\section*{Margin comments on the vanishing-integral theorem}

\paragraph{The statement.} For invariant $H$ and $S$, a matrix element between symmetry-adapted functions vanishes unless both belong to the same row of the same irreducible representation, and the elements that survive are independent of the row. The $N\times N$ secular determinant therefore factorises: a representation of dimension $l_j$ that occurs $n_j$ times gives $l_j$ identical blocks of size $n_j$.

\paragraph{Conventions.} $G$ is a finite group of $h$ orthogonal transformations $R$ of space. It acts on spinless one-electron functions by $(O_Rf)(\mathbf r)=f(R^{-1}\mathbf r)$, so that $O_RO_{R'}=O_{RR'}$. Brackets are antilinear in their first entry. From each equivalence class $j$ of complex irreducible representations we choose one set of unitary $l_j\times l_j$ matrices $D^{(j)}(R)$, with traces $\chi_j(R)$, and keep it fixed. Functions $\phi^{(j)}_{k,a}$ with $k=1,\dots,l_j$ are symmetry-adapted, and are called partners, if
\begin{equation}
O_R\,\phi^{(j)}_{k,a}=\sum_m\phi^{(j)}_{m,a}\,D^{(j)}_{mk}(R).
\label{partner}
\end{equation}
The index $k$ is the row, and $a$ distinguishes different sets of partners with the same $j$. For the chosen matrices the great orthogonality theorem reads
\begin{equation}
\sum_R D^{(i)}_{mk}(R)^*\,D^{(j)}_{m'k'}(R)=\frac{h}{l_j}\,\delta_{ij}\,\delta_{mm'}\,\delta_{kk'}.
\label{got}
\end{equation}

\subsection*{Beside ``invariant $H$ and $S$''}

\textbf{Problem 1.} Let $H=-\hbar^2\nabla^2/2m_e+V(\mathbf r)$ with a real potential obeying $V(R\mathbf r)=V(\mathbf r)$ for every $R$ in $G$. Let $f_1,\dots,f_N$ be linearly independent functions, with finite matrix elements, whose span the group maps onto itself:
\begin{equation}
O_Rf_\nu=\sum_\mu f_\mu\,\Gamma_{\mu\nu}(R).
\end{equation}
What does the symmetry imply for the matrices $\mathbf H_{\mu\nu}=\langle f_\mu|H|f_\nu\rangle$ and $\mathbf S_{\mu\nu}=\langle f_\mu|f_\nu\rangle$?

\textbf{Solution.} The substitution $\mathbf r=R\mathbf r'$ has a Jacobian of modulus one, so $\langle O_Rf|O_Rg\rangle=\langle f|g\rangle$ and $O_R$ is unitary. An orthogonal substitution leaves the Laplacian unchanged, and $V$ is unchanged by assumption, so $O_RH=HO_R$. Let $A$ stand for either $H$ or the identity operator. Then
\begin{equation}
\langle O_Rf|A|O_Rg\rangle=\langle f|O_R^{-1}AO_R|g\rangle=\langle f|A|g\rangle.
\label{inv}
\end{equation}
Inserting $f=f_\mu$ and $g=f_\nu$ gives
\begin{equation}
\Gamma(R)^\dagger\,\mathbf H\,\Gamma(R)=\mathbf H,\qquad
\Gamma(R)^\dagger\,\mathbf S\,\Gamma(R)=\mathbf S.
\end{equation}
The invariance of the overlap is thus no separate assumption: it is the unitarity of $O_R$. These matrix relations hold whether or not the basis is orthogonal, and they become commutation relations when $\Gamma(R)$ is unitary. From here on $H$ enters through \eqref{inv}, so it may be any Hermitian operator that commutes with every $O_R$.

\subsection*{Beside ``vanishes unless'' and ``independent of the row''}

\textbf{Problem 2.} Prove the vanishing-integral theorem
\begin{equation}
\langle\phi^{(i)}_{k,a}|A|\phi^{(j)}_{k',b}\rangle=\delta_{ij}\,\delta_{kk'}\,A^{(j)}_{ab},
\label{theorem}
\end{equation}
and find a formula for $A^{(j)}_{ab}$ in which no row is singled out.

\textbf{Solution.} By \eqref{inv} the element keeps its value when $O_R$ is applied to both functions. It therefore equals the average of these $h$ equal values. Expand both transformed functions by \eqref{partner}; the coefficients from the bra are conjugated:
\begin{equation}
\langle\phi^{(i)}_{k,a}|A|\phi^{(j)}_{k',b}\rangle
=\sum_{m,m'}\Bigl[\frac1h\sum_R D^{(i)}_{mk}(R)^*D^{(j)}_{m'k'}(R)\Bigr]
\langle\phi^{(i)}_{m,a}|A|\phi^{(j)}_{m',b}\rangle.
\end{equation}
By \eqref{got} the square bracket is $\delta_{ij}\delta_{mm'}\delta_{kk'}/l_j$. The factors $\delta_{ij}\delta_{kk'}$ leave the sum, and $\delta_{mm'}$ reduces it to a single sum. This is \eqref{theorem}, with
\begin{equation}
A^{(j)}_{ab}=\frac1{l_j}\sum_m\langle\phi^{(j)}_{m,a}|A|\phi^{(j)}_{m,b}\rangle.
\label{reduced}
\end{equation}
The right side contains no $k$. Each row has the same element as the average over the rows, so one calculation gives both the zeros and the equalities. We write $H^{(j)}$ and $S^{(j)}$ for the two reduced matrices; by \eqref{reduced} both are Hermitian.

No factor $\delta_{ab}$ has appeared. The theorem allows two sets of partners of the same representation to overlap and to be coupled by $H$, and its proof required neither set to be normalised.

\subsection*{Beside ``the same row''}

\textbf{Problem 3.} Keep the set $a$, but replace the set $b$ by $\phi'_{k,b}=\sum_m\phi^{(j)}_{m,b}Q_{mk}$, where $Q$ is unitary. The new functions span the same space. Does \eqref{theorem} survive?

\textbf{Solution.} Applying \eqref{partner} and the inverse relation shows that the new set transforms by $Q^\dagger D^{(j)}(R)Q$. These matrices have the old characters. By linearity, however, \eqref{theorem} gives
\begin{equation}
\langle\phi^{(j)}_{k,a}|A|\phi'_{k',b}\rangle=A^{(j)}_{ab}\,Q_{kk'}.
\label{mismatch}
\end{equation}
Suppose $A^{(j)}_{ab}\neq0$. If $Q$ exchanges two partners, nonzero elements appear between different rows. If $Q$ reverses the sign of one partner among several, the elements differ from row to row. The form \eqref{theorem} survives precisely when $Q$ is a multiple of the unit matrix. Equal characters are therefore not enough: ``the same row'' refers to identical representation matrices, and the order and relative phases of the partners are part of the premise.

\subsection*{Beside ``occurs $n_j$ times''}

\textbf{Problem 4.} Show that the span of the $f_\mu$ has a basis of symmetry-adapted functions. Count the sets of each kind, and construct them so that the mismatch of Problem 3 does not arise.

\textbf{Solution.} By Maschke's theorem, a finite-dimensional complex representation of a finite group is a direct sum of irreducible ones. Each summand is equivalent to one of the chosen $D^{(j)}$, so it has a basis obeying \eqref{partner}. Let $n_j$ summands be of kind $j$. A trace does not depend on the basis, and hence
\begin{equation}
\chi(R)\equiv\operatorname{tr}\Gamma(R)=\sum_j n_j\,\chi_j(R).
\label{trace}
\end{equation}
Putting $m=k$ and $m'=k'$ in \eqref{got} and summing over $k$ and $k'$ gives $\sum_R\chi_i(R)^*\chi_j(R)=h\,\delta_{ij}$. Multiply \eqref{trace} by a conjugated character and sum over the group; separately, evaluate \eqref{trace} at the identity. The results are
\begin{equation}
n_j=\frac1h\sum_R\chi_j(R)^*\,\chi(R),\qquad \sum_j l_j\,n_j=N.
\label{count}
\end{equation}
No overlap integral enters this count. For the construction define
\begin{equation}
P^{(j)}_{kk'}=\frac{l_j}{h}\sum_R D^{(j)}_{kk'}(R)^*\,O_R.
\end{equation}
Equations \eqref{partner} and \eqref{got} give
\begin{equation}
P^{(j)}_{kk'}\,\phi^{(i)}_{m,a}=\delta_{ij}\,\delta_{k'm}\,\phi^{(j)}_{k,a}.
\label{shift}
\end{equation}
Thus $P^{(j)}_{11}$ maps the whole span onto the $n_j$-dimensional space of first-row functions. Choose any basis of that space. Each member has the form $\sum_a\phi^{(j)}_{1,a}y_a$, and $P^{(j)}_{k1}$ turns it into $\sum_a\phi^{(j)}_{k,a}y_a$ with the same coefficients. The functions so generated obey \eqref{partner}, with their order and phases already matched.

\subsection*{Beside ``therefore factorises''}

\textbf{Problem 5.} Factorise $\det(\mathbf H-\varepsilon\mathbf S)$, where $\varepsilon$ is the orbital energy, and deduce the degeneracies of its roots.

\textbf{Solution.} Let the columns of $U$ hold the coefficients of the adapted functions in the basis $f_\mu$. Order them first by $j$, then by the row $k$, and last by $a$. Both sets are bases, so $U$ is invertible; it need not be unitary. Theorem \eqref{theorem} holds for $H$ and for the identity, and hence for their combination at any $\varepsilon$:
\begin{equation}
U^\dagger(\mathbf H-\varepsilon\mathbf S)\,U=\bigoplus_j\;\mathbf 1_{l_j}\otimes\bigl(H^{(j)}-\varepsilon S^{(j)}\bigr).
\end{equation}
Each pair $(j,k)$ supplies one block, whose entries are labelled by $a$ and $b$. The multiplicity $n_j$ is therefore the size of a block, and the dimension $l_j$ is the number of its copies. Taking determinants,
\begin{equation}
\det(\mathbf H-\varepsilon\mathbf S)=\frac{1}{|\det U|^2}\prod_{j:\,n_j>0}\Bigl[\det\bigl(H^{(j)}-\varepsilon S^{(j)}\bigr)\Bigr]^{l_j}.
\label{factor}
\end{equation}
The prefactor does not depend on $\varepsilon$ and moves no root. By \eqref{count} both sides have degree $N$.

The matrix $S^{(j)}$ is the overlap matrix of $n_j$ linearly independent functions, so it is positive definite and the block has $n_j$ real roots, counted with multiplicity. A solution of $H^{(j)}y=\varepsilon S^{(j)}y$ gives $l_j$ orbitals
\begin{equation}
\psi_k=\sum_a\phi^{(j)}_{k,a}\,y_a,\qquad k=1,\dots,l_j,
\label{orbitals}
\end{equation}
with one energy and one coefficient vector. They are partners, and so they are mutually orthogonal by \eqref{theorem}. The root is at least $l_j$-fold degenerate; the argument does not forbid further coincidences among the roots.

\subsection*{Beside ``$l_j$ identical blocks'': counting them for methane}

\textbf{Problem 6.} Place the carbon atom of CH$_4$ at the origin and hydrogen $q$ at $d\,\mathbf t_q/\sqrt3$, where $d$ is the bond length and
\begin{equation}
\mathbf t_1=(1,1,1),\quad \mathbf t_2=(1,-1,-1),\quad \mathbf t_3=(-1,1,-1),\quad \mathbf t_4=(-1,-1,1).
\end{equation}
The minimal basis consists of real normalised functions: carbon $1s$ and $2s$, called $c$ and $s$; carbon $2p$, written $p_k=x_k\,g(r)$ with $k=x,y,z$; and four like hydrogen $1s$ functions $u_q$. Find the sizes and numbers of the blocks for this basis, in which $N=9$.

\textbf{Solution.} The group $T_d$ consists of the $h=24$ matrices that permute the coordinates and reverse an even number of signs. They produce every permutation $\pi$ of the four hydrogens, through $R\,\mathbf t_q=\mathbf t_{\pi(q)}$, and $O_Ru_q=u_{\pi(q)}$. The functions $c$ and $s$ are unchanged. Since $(R^{-1}\mathbf r)_k=\sum_m x_mR_{mk}$,
\begin{equation}
O_R\,p_k=\sum_m p_m\,R_{mk}.
\end{equation}
We accordingly fix $D^{(T_2)}(R)=R$. The character $\chi(R)$ is 2 from $c$ and $s$, plus $\operatorname{tr}R$ from the $p_k$, plus the number of hydrogens left in place. The irreducible characters of $T_d$ and these sums are
\begin{equation}
\begin{array}{c|rrrrr}
 & E & 8C_3 & 3C_2 & 6S_4 & 6\sigma_d\\ \hline
A_1 & 1 & 1 & 1 & 1 & 1\\
A_2 & 1 & 1 & 1 & -1 & -1\\
E & 2 & -1 & 2 & 0 & 0\\
T_1 & 3 & 0 & -1 & 1 & -1\\
T_2 & 3 & 0 & -1 & -1 & 1\\ \hline
\text{hydrogens in place} & 4 & 1 & 0 & 0 & 2\\
\chi & 9 & 3 & 1 & 1 & 5
\end{array}
\end{equation}
The sum in \eqref{count} runs over elements, so each column is weighted by the size of its class:
\begin{equation}
n_{A_1}=\frac{9+24+3+6+30}{24}=3,\qquad n_{T_2}=\frac{27+0-3-6+30}{24}=2.
\end{equation}
Because $1\cdot3+3\cdot2=9$ exhausts the basis, the other multiplicities vanish. There is one $3\times3$ block of kind $A_1$, and there are three identical $2\times2$ blocks of kind $T_2$.

\subsection*{Beside ``symmetry-adapted functions'': filling the blocks}

\textbf{Problem 7.} Construct the adapted functions of methane and express both blocks through integrals over the atomic functions, taking the matrix of $H$ to be real.

\textbf{Solution.} With $t_{qk}$ the components of $\mathbf t_q$, set
\begin{equation}
w_0=\frac12\sum_q u_q,\qquad w_k=\frac12\sum_q t_{qk}\,u_q.
\end{equation}
The function $w_0$ is unchanged by any permutation. For $w_k$, relabel the sum by $q'=\pi(q)$:
\begin{equation}
O_R\,w_k=\frac12\sum_{q'}(R^{-1}\mathbf t_{q'})_k\,u_{q'}=\sum_m w_m\,R_{mk}.
\end{equation}
The $w_k$ transform by the very matrices of the $p_k$, as Problem 3 demands. They are also what Problem 4 produces: $u_1=\frac12(w_0+w_x+w_y+w_z)$, so \eqref{shift} gives $P^{(T_2)}_{kx}u_1=\frac12w_k$. The identities
\begin{equation}
\sum_q t_{qk}=0,\qquad \sum_q t_{qk}\,t_{qk'}=4\,\delta_{kk'}
\label{tsum}
\end{equation}
show that $U$ is orthogonal for the basis $(c,s,w_0;\,p_x,w_x;\,p_y,w_y;\,p_z,w_z)$, so $|\det U|=1$.

On carbon, \eqref{theorem} leaves the integrals $A_{cc}$, $A_{cs}$, $A_{ss}$ and a common diagonal element $A_{pp}$. Since every permutation of the hydrogens occurs, \eqref{inv} makes $\langle c|A|u_q\rangle=A_{cu}$ and $\langle s|A|u_q\rangle=A_{su}$ independent of $q$. It likewise leaves one value $A_{uu}$ on a single hydrogen and one value $A_{uu'}$ between different hydrogens.

The three numbers $\langle p_k|A|u_q\rangle$ form a vector $\mathbf v_q$, and \eqref{inv} requires $\mathbf v_{\pi(q)}=R\,\mathbf v_q$. The threefold rotation about bond $q$ leaves $\mathbf v_q$ unchanged, so this vector lies along the bond:
\begin{equation}
\langle p_k|A|u_q\rangle=A_{pu}\,\frac{t_{qk}}{\sqrt3}.
\end{equation}
Here $A_{pu}$ is the integral between $u_q$ and the $p$ function $\sum_k t_{qk}p_k/\sqrt3$ that points at it. Summing over the hydrogens with \eqref{tsum} gives
\begin{equation}
A^{(A_1)}=\begin{pmatrix}A_{cc}&A_{cs}&2A_{cu}\\A_{cs}&A_{ss}&2A_{su}\\2A_{cu}&2A_{su}&A_{uu}+3A_{uu'}\end{pmatrix},\qquad
A^{(T_2)}=\begin{pmatrix}A_{pp}&\frac{2}{\sqrt3}A_{pu}\\ \frac{2}{\sqrt3}A_{pu}&A_{uu}-A_{uu'}\end{pmatrix}.
\label{blocks}
\end{equation}
The 45 independent entries of a real symmetric $9\times9$ matrix have become $6+3=9$ integrals. An orthogonal $U$ has not made the functions normalised: $w_0$ has squared norm $1+3S_{uu'}$ and each $w_k$ has $1-S_{uu'}$. These factors stay in the overlap blocks.

\subsection*{Beside the whole statement: nine orbital energies}

\textbf{Problem 8.} Take the following assumed parameters for a model of minimal-basis CH$_4$; all energies obtained from them are the model's.
\begin{equation}
\begin{array}{c|ccccccccc}
 & cc & cs & ss & cu & su & uu & uu' & pp & pu\\ \hline
H/\mathrm{eV} & -300 & -1 & -20 & -12 & -15 & -13 & -4 & -11 & -10\\
S & 1 & 0 & 1 & 0.05 & 0.5 & 1 & 0.2 & 1 & 0.4
\end{array}
\end{equation}
(a) Find the nine roots and fill the levels with ten independent electrons. (b) Raise the single element $\langle p_z|H|p_z\rangle$ by an assumed $\Delta=1$ eV and find the roots again.

\textbf{Solution.} (a) Equation \eqref{factor} becomes
\begin{equation}
\det(\mathbf H-\varepsilon\mathbf S)=\det\bigl(H^{(A_1)}-\varepsilon S^{(A_1)}\bigr)\,\bigl(\alpha\varepsilon^2+\beta\varepsilon+\gamma\bigr)^3,
\end{equation}
where expansion of the $T_2$ determinant from \eqref{blocks} gives
\begin{equation}
\begin{aligned}
\alpha&=1-S_{uu'}-\tfrac43S_{pu}^2=0.5867,\\
\beta&=-H_{pp}(1-S_{uu'})-(H_{uu}-H_{uu'})+\tfrac83H_{pu}S_{pu}=7.133\ \mathrm{eV},\\
\gamma&=H_{pp}(H_{uu}-H_{uu'})-\tfrac43H_{pu}^2=-34.33\ \mathrm{eV}^2.
\end{aligned}
\end{equation}
The leading principal minors of the two overlap blocks are 1, $\alpha$ and $\det S^{(A_1)}=1+3S_{uu'}-4S_{cu}^2-4S_{su}^2=0.590$. All are positive, so the assumed overlaps are those of a linearly independent basis. The roots $(-\beta\mp\sqrt{\beta^2-4\alpha\gamma})/2\alpha$ of the quadratic are the levels $1t_2$ and $2t_2$. The $A_1$ determinant is a cubic, whose roots are found numerically. In ascending order,
\begin{equation}
\begin{array}{c|ccccc}
\text{level} & 1a_1 & 2a_1 & 1t_2 & 2t_2 & 3a_1\\ \hline
\varepsilon/\mathrm{eV} & -300.25 & -23.23 & -15.85 & 3.69 & 31.62\\
\text{orbitals} & 1 & 1 & 3 & 3 & 1
\end{array}
\end{equation}
Solving the unreduced $9\times9$ problem gives the same nine roots. With two electrons per orbital, the lowest configuration of the model is $(1a_1)^2(2a_1)^2(1t_2)^6$. By \eqref{orbitals} the three $1t_2$ orbitals are proportional to $p_k+\lambda w_k$ with a common coefficient, which follows from the first line of the block at $\varepsilon=\varepsilon(1t_2)$:
\begin{equation}
\lambda=-\frac{\sqrt3}{2}\,\frac{H_{pp}-\varepsilon}{H_{pu}-\varepsilon S_{pu}}=1.15.
\end{equation}

(b) The threefold rotations carry $p_z$ into $\pm p_x$ or $\pm p_y$, so the altered matrix violates \eqref{inv}. In the adapted basis $p_z$ occurs in the $z$ block and in no other. The $A_1$ block and the $x$ and $y$ blocks therefore keep their roots, while the $z$ block has $H_{pp}+\Delta$ in place of $H_{pp}$. Its roots move to $-15.55$ eV and $4.75$ eV, and each threefold level splits into a pair and a single orbital. The zeros between the blocks have survived this change, but their equality has not. Restoring invariance under all of $T_d$ by setting $\Delta=0$ makes the three blocks identical again, and the secular determinant of methane returns to one cubic times the cube of one quadratic.

Each root of the $z$ block crosses a flat, doubly degenerate level of the $x$ and $y$ blocks at $\Delta=0$, the only point where the threefold degeneracy holds. The figure shows the roots of these three blocks against $\Delta$, with all other elements of $\mathbf H$ and $\mathbf S$ at their tabulated values. Both $z$ roots rise with $\Delta$, the upper one faster over the range shown, so $2t_2$ splits more widely than $1t_2$.

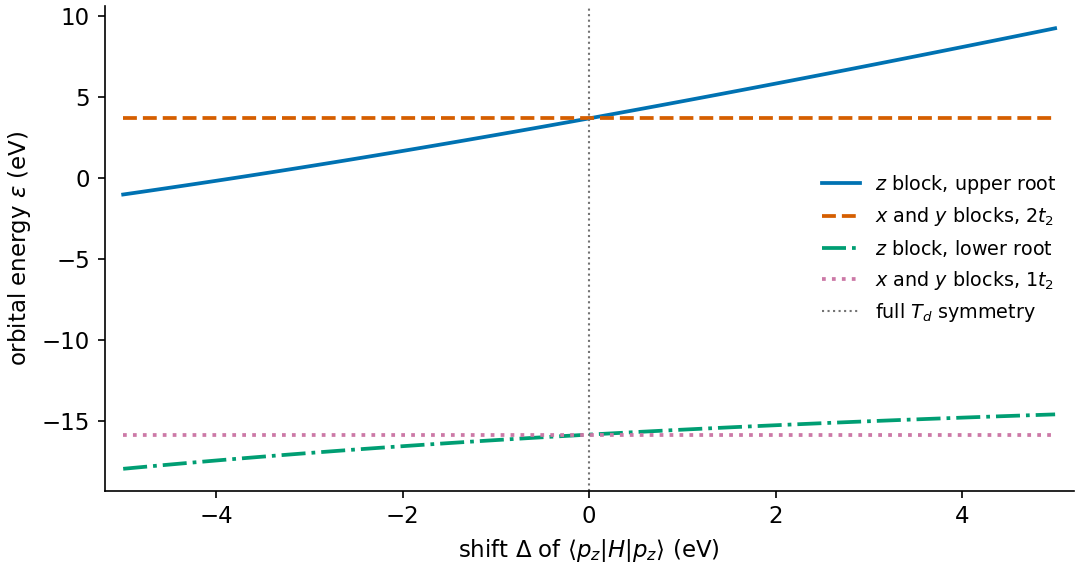

